A Kelvin probe measures how far a sample's work function exceeds that of its tip. Here the sample is a model n-type semiconductor at 300 K, with values close to gallium nitride. It has $N_d$ donors per volume and $N_s$ surface states per area, all at one energy. Electrons caught in these states bend the bands upward and raise the reading.

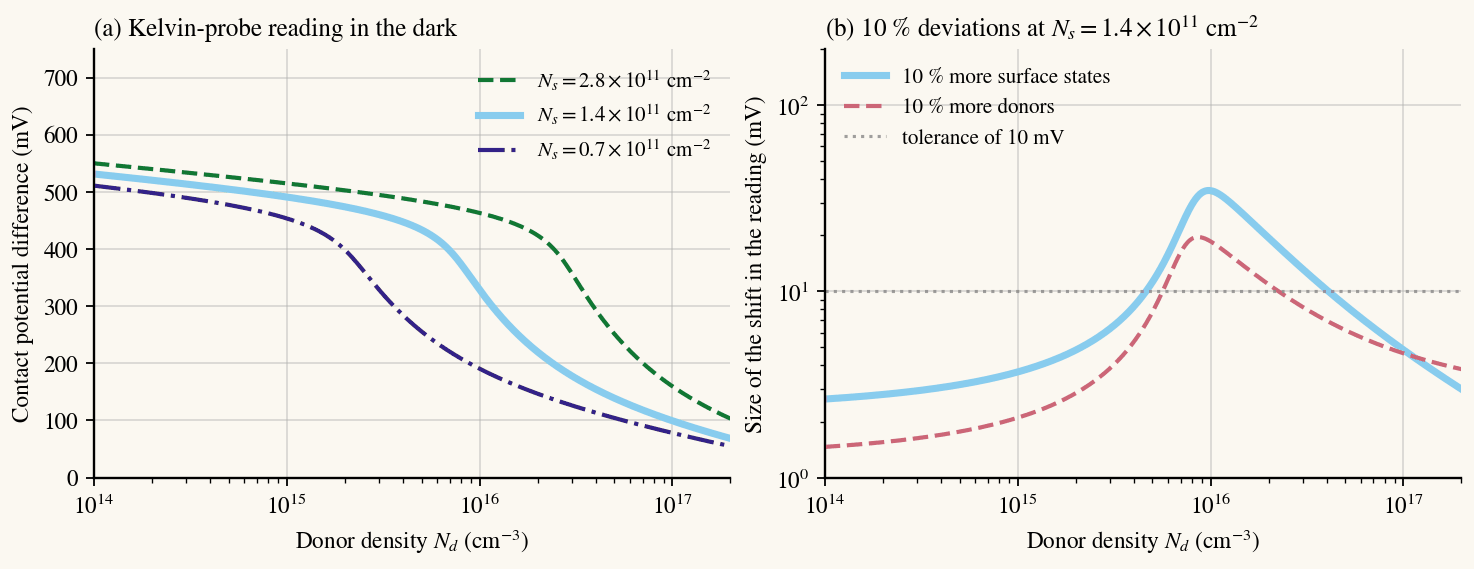

**1. A reference plate with $N_s = 1.4\times10^{11}\ \mathrm{cm^{-2}}$ must stay within 10 mV if either quantity is 10 % too high. Which donor densities are ruled out?**

Those between the two points where the solid curve in (b) crosses the dotted line. The dashed curve exceeds the tolerance only inside this range, so the surface states set both limits.

**2. Cleaning might double $N_s$. Is $10^{15}$ or $10^{17}\ \mathrm{cm^{-3}}$ the better choice?**

In (a), compare the light blue and green curves at each density. The gap is about 25 mV at $10^{15}$ but about 60 mV at $10^{17}$, so choose the lighter doping. There the states are only partly filled: add more, and each is filled less. At the heavier doping they are nearly all full, so added states catch almost as many extra electrons.

**3. You want to map doping, but $N_s$ varies by the same percentage as $N_d$. Which doping range suits the method?**

The donor signal peaks near $10^{16}\ \mathrm{cm^{-3}}$, yet the surface signal is almost twice as large there. Donors win only to the right of the crossing in (b). The price is a small signal: a 10 % change in doping gives roughly 4 mV, which the probe must resolve.

**4. In another process, $N_d$ and $N_s$ always rise together, by 10 % each. Which doping keeps the reading steadiest?**

The density at that same crossing. Panel (b) shows only sizes; (a) supplies the signs. More states lift the curve, while more donors move you down along it. Equal sizes therefore nearly cancel. If one rose while the other fell, the shifts would add to about 9 mV.

Cost: the run behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
